\section*{Work density of a linear strain actuator: comments on the statement}

\textbf{The statement.} An actuator of Young modulus $Y$ and free strain $e$ stores in a linear spring at most $Ye^2/8$ per unit actuator volume, and reaches this when the spring is as stiff as the actuator. A load of constant force can receive at most $Ye^2/4$. Both loads are engaged at the cold, unstressed length of the actuator, and the heating is slow.

\paragraph{``An actuator of modulus $Y$ and free strain $e$.''}
The actuator is a straight, uniform bar of length $L$, cross-section $A$ and volume $V=AL$. One end is fixed and the other pushes on the load. The side faces are free, the weight and inertia of the bar are left out, and strains are small enough for linear elasticity. The free strain $e>0$ is the strain that heating produces in the unloaded bar. Let $\sigma$ be the axial stress, positive in tension, and $S$ the total axial strain, counted from the cold, unstressed bar. Elastic and free strain add:
\begin{equation}
S=\frac{\sigma}{Y}+e .
\label{strain}
\end{equation}
The moving end is displaced by $u=SL$. It pushes on the load with the force $F=-\sigma A$, which is positive when the bar is compressed. Solving (\ref{strain}) for $\sigma$ gives
\begin{equation}
F=k_a(u_0-u),\qquad k_a=\frac{YA}{L},\qquad u_0=eL .
\label{line}
\end{equation}
This straight line contains all that the load notices of the actuator. At $u=0$ the force is the blocked force $F_b=k_au_0=YAe$. At $F=0$ the displacement is the free displacement $u_0$.

\paragraph{``Modulus'': which one, in a crystal?}
The side faces are free, so the lateral stresses vanish while the lateral strains do not. The modulus is therefore neither $C_{11}$ nor any other single stiffness constant. Take a cubic crystal with the bar along $[100]$. Its free strain is the same in all directions, and stress acts through the elastic strains $s_j=S_j-e$ alone. The shear stresses are zero, hence so are the shear strains. The two lateral conditions are
\begin{equation}
0=C_{12}s_1+C_{11}s_2+C_{12}s_3,\qquad
0=C_{12}s_1+C_{12}s_2+C_{11}s_3 .
\end{equation}
Their difference is $(C_{11}-C_{12})(s_2-s_3)=0$. Stability of the crystal requires $C_{11}>C_{12}$, so $s_2=s_3=-C_{12}s_1/(C_{11}+C_{12})$. Inserting this in $\sigma=C_{11}s_1+C_{12}(s_2+s_3)$ gives $\sigma=Ys_1$ with
\begin{equation}
Y=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
\label{young}
\end{equation}
Since $s_1=S-e$, this is (\ref{strain}) again.

\paragraph{``A linear spring load.''}
The spring is relaxed when the bar is cold and unstressed, and it pushes back with the force $ku$. In equilibrium $ku=k_a(u_0-u)$, so the end comes to rest at
\begin{equation}
u_*=\frac{k_a}{k+k_a}\,u_0 .
\label{rest}
\end{equation}
With the stiffness ratio $r=k/k_a$ the energy stored in the spring is
\begin{equation}
W=\frac12ku_*^2=\frac12k_au_0^2\,\frac{r}{(1+r)^2} .
\label{spring}
\end{equation}
A very soft spring takes up almost the full displacement at vanishing force. A very stiff one meets almost the full force at vanishing displacement. In both limits $W$ tends to zero, so the maximum lies between them.

\paragraph{``At most.''}
No derivative is needed. The identity
\begin{equation}
\frac14-\frac{r}{(1+r)^2}=\frac{(1-r)^2}{4(1+r)^2}\ge0
\label{square}
\end{equation}
shows that the last factor in (\ref{spring}) is at most $1/4$ for every positive $r$, and that it equals $1/4$ at $r=1$ alone. This proves a global maximum, where a vanishing derivative would prove a stationary point. Hence
\begin{equation}
W_{\max}=\frac18k_au_0^2\qquad\mbox{at}\qquad k=k_a .
\label{wmax}
\end{equation}

\paragraph{``Per unit actuator volume.''}
Length and cross-section enter through $V$ alone, because
\begin{equation}
k_au_0^2=\frac{YA}{L}\,e^2L^2=Ye^2V .
\label{volume}
\end{equation}
Equations (\ref{wmax}) and (\ref{volume}) give the first result:
\begin{equation}
\frac{W_{\max}}{V}=\frac{Ye^2}{8} .
\label{first}
\end{equation}
A long thin bar and a short thick one of equal volume thus have the same greatest work. They need different springs to deliver it, since $k_a$ is proportional to $A/L$.

\paragraph{``When the stiffnesses match'': where is the other half?}
The hot bar is itself compressed. Unloading it at fixed free strain would recover the energy
\begin{equation}
W_a=\frac12k_a(u_0-u_*)^2=\frac12k_au_0^2\,\frac{r^2}{(1+r)^2}=rW .
\end{equation}
The load therefore holds the share $1/(1+r)$ of the elastic energy of bar and spring together. At the match this share is one half, and the bar keeps another $Ye^2/8$ per unit volume. A softer spring holds a larger share of a smaller total. Maximum stored work and maximum share are different aims, and the statement concerns the first.

The match need not be precise. By (\ref{spring}) the stored energy relative to its maximum is $4r/(1+r)^2$, which does not change when $r$ is replaced by $1/r$. A spring twice as stiff as the bar and one half as stiff both store $8/9$ of the maximum.

\paragraph{``Stores'': why slow heating is a premise.}
In slow heating the bar and the spring pass through equilibrium states, and the spring energy depends on the final displacement alone. If $Y$ changes with temperature, the value in (\ref{first}) is the one of the hot bar, and $e$ is the total free strain reached.

Sudden heating is another problem. Let a mass sit at the moving end, at rest at $u=0$, and let the free strain jump to $e$ without damping. The potential energy
\begin{equation}
U(u)=\frac12k_a(u_0-u)^2+\frac12ku^2
\end{equation}
is a parabola with its minimum at $u_*$, so $U(2u_*)=U(0)$. The mass turns back at $2u_*$, and at that moment the spring holds $4W$. At $r=1$ this is $Ye^2/2$ per unit volume. The factor $1/8$ thus belongs to the state of rest.

\paragraph{``A constant-force load'': how does it begin?}
Let the load push back with a constant force $P$, where $0\le P\le F_b$, and let a stop hold it at $u=0$ while the bar is cold. The bar touches it there without force. As the bar is heated, the contact force rises from zero while the end stays in place, and the stop carries the remainder of $P$. The end leaves the stop when the blocked force of the moment equals $P$. It comes to rest where $k_a(u_0-u)=P$, that is at $u=u_0-P/k_a$. The stop does no work because it does not move. The load receives
\begin{equation}
W_P=P\left(u_0-\frac{P}{k_a}\right)
=\frac14k_au_0^2-\frac1{k_a}\left(P-\frac{F_b}{2}\right)^2 .
\label{dead}
\end{equation}
The completed square puts the maximum at $P=F_b/2$. With (\ref{volume}) the second result follows:
\begin{equation}
\frac{W_{P,\max}}{V}=\frac{Ye^2}{4} .
\label{second}
\end{equation}
If $Y$ is constant during the heating, the end starts to move when half of the free strain has been produced.

\paragraph{Why twice as much?}
At their optima both loads end in the same state: displacement $u_0/2$ and force $F_b/2$. The bar cannot tell them apart there. The spring force has grown in proportion to $u$, so its mean over the stroke is half its final value. The constant force has had its final value over the whole stroke. The ratio of the two works is therefore 2.

\paragraph{Is $Ye^2/4$ the most that any load can receive?}
No. Let $Y$ be constant and let the free strain never exceed $e$. Let the end start at $u=0$ and move forward to $u_f$. At each position the force on the load is at most $k_a(u_0-u)$, so the work obeys
\begin{equation}
W\le\int_0^{u_f}k_a(u_0-u)\,du
=\frac12k_au_0^2-\frac12k_a(u_0-u_f)^2\le\frac12Ye^2V .
\label{bound}
\end{equation}
Equality needs a controlled load. It blocks the bar until the free strain is complete, and then retreats to $u_0$ while its force follows the line (\ref{line}). In the plane of displacement and force, $Ye^2V/2$ is the triangle under that line. The best constant force cuts out the largest rectangle with a corner at the origin, which is half of the triangle. The best spring cuts out the triangle below the diagonal of that rectangle, which is a quarter.

At equal final displacement between 0 and $u_0$, a constant force receives twice the work that a spring stores, and a controlled load can receive more than either. The figure shows the three works in units of $Ye^2V$ against the final displacement $u_f$, at fixed $Y$ and $e$, with the spring stiffness or the constant force chosen so that the end comes to rest at $u_f$. The curves for the spring and the constant force peak at $u_0/2$, with the values 1/8 and 1/4, while the bound for the controlled load rises up to $u_0$, where it reaches 1/2.

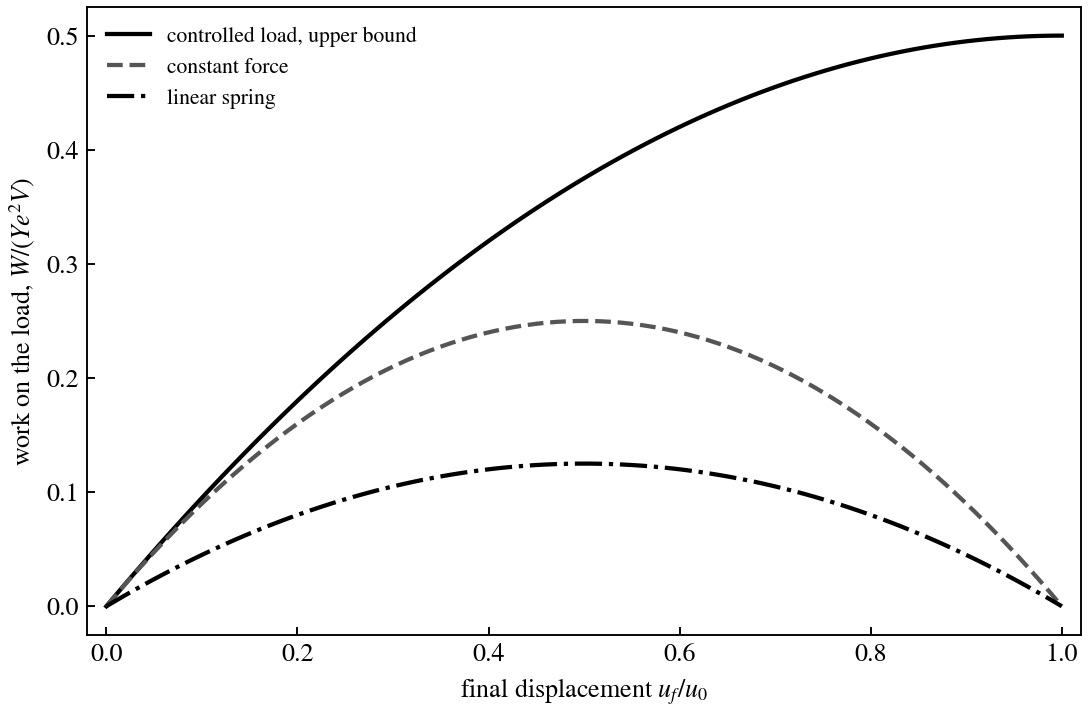

\paragraph{``Engaged at the cold, unstressed length'': what if the load presses beforehand?}
Then both limits are lost. Let the load force be $P+ku$ without any stop, and let $Y$ be the same hot and cold. Equilibrium requires $-k_au_1=P+ku_1$ in the cold state and $k_a(u_0-u_2)=P+ku_2$ in the hot state. Subtraction gives the stroke
\begin{equation}
\Delta=u_2-u_1=\frac{k_a}{k+k_a}\,u_0 ,
\end{equation}
which does not contain $P$. The contact force in the cold state is $F_c=P+ku_1=Pk_a/(k+k_a)$. During the stroke the force grows from $F_c$ to $F_c+k\Delta$, so the load receives
\begin{equation}
W_{\rm pre}=F_c\Delta+\frac12k\Delta^2 .
\label{pre}
\end{equation}
The second term is the earlier result (\ref{spring}). The first grows in proportion to the preload. For a weight that rests on the bar from the start, $k=0$ and $\Delta=u_0$, and the work per unit volume is $pe$ with $p=F_c/A$. It exceeds $Ye^2/4$ as soon as $p>Ye/4$. The linear relations set no ceiling on it. When the bar cools under the same load, the end returns by $\Delta$ and the load gives this work back.

\paragraph{``Free strain'': what if the bar is not evenly hot?}
Let the free strain $e(x)$ vary along the bar while $Y$ stays uniform. The axial force is the same in every section, so integration of (\ref{strain}) gives
\begin{equation}
u=\frac{\sigma L}{Y}+\int_0^Le(x)\,dx .
\end{equation}
This is (\ref{line}) with $u_0=\bar eL$, where $\bar e$ is the mean free strain. Both results hold with $\bar e^{\,2}$, the square of the mean and not the mean of the square. For a parabolic profile $e(x)=4e_mx(L-x)/L^2$ the mean is $2e_m/3$, and the work density is $4/9$ of the value for a bar with the free strain $e_m$ throughout.

\paragraph{``Fixed'' end: what if the support yields?}
Let the support be a spring of stiffness $k_s$. Under the force $F$ it retreats by $F/k_s$, so the bar is longer than the displacement of its working end suggests: $F=k_a(u_0-u-F/k_s)$. Solving for $F$ gives
\begin{equation}
F=k'(u_0-u),\qquad k'=\frac{k_ak_s}{k_a+k_s} .
\label{support}
\end{equation}
The free displacement is unchanged and $k'$ replaces $k_a$. The best spring now has $k=k'$, and the greatest stored energy is $Ye^2V/8$ times $k_s/(k_a+k_s)$.

\paragraph{``Straight'' bar: does it buckle first?}
Let the cross-section be a square of side $w$, with second moment of area $w^4/12$. For a bar with a clamped base, a laterally free tip and a force that keeps its axial direction, Euler's critical force is $\pi^2Yw^4/(48L^2)$. At both optima the bar carries $F_b/2=Yw^2e/2$. It stays straight if
\begin{equation}
e<\frac{\pi^2w^2}{24L^2} .
\label{euler}
\end{equation}
The modulus cancels. The shape, which dropped out of the work density, returns here as a condition.

\paragraph{Numerical illustration: a silicon bar heated by 400 K.}
The bar lies along $[100]$, is 100 $\mu$m long and has a square cross-section of side 10 $\mu$m. It is heated evenly, and its support is rigid. The compiled elastic constants are $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018). The compiled coefficient of linear expansion is 2.6 ppm/K at 293 K (Kaye and Laby Online, NPL). The model takes this coefficient as constant over the whole heating and uses the listed elastic constants for the hot bar, so the results are those of the model.

Equation (\ref{young}) gives $Y=130$ GPa. The free strain, expansion coefficient times temperature rise, is 0.104\,\%. Condition (\ref{euler}) allows up to 0.411\,\%, so the bar stays straight. The two work densities are
\begin{equation}
\frac{Ye^2}{8}=17.6\ \mbox{kJ/m}^3,\qquad
\frac{Ye^2}{4}=35.2\ \mbox{kJ/m}^3 .
\end{equation}
The matched spring has the stiffness $k_a=130$ kN/m. It is compressed by $u_0/2=52$ nm, pushes back with 6.76 mN and stores 0.176 nJ. A constant force of the same 6.76 mN, held by a stop until it is lifted off, receives 0.352 nJ over the same stroke. If $Y$ and the expansion coefficient are constant, that stroke begins after the first 200 K of heating.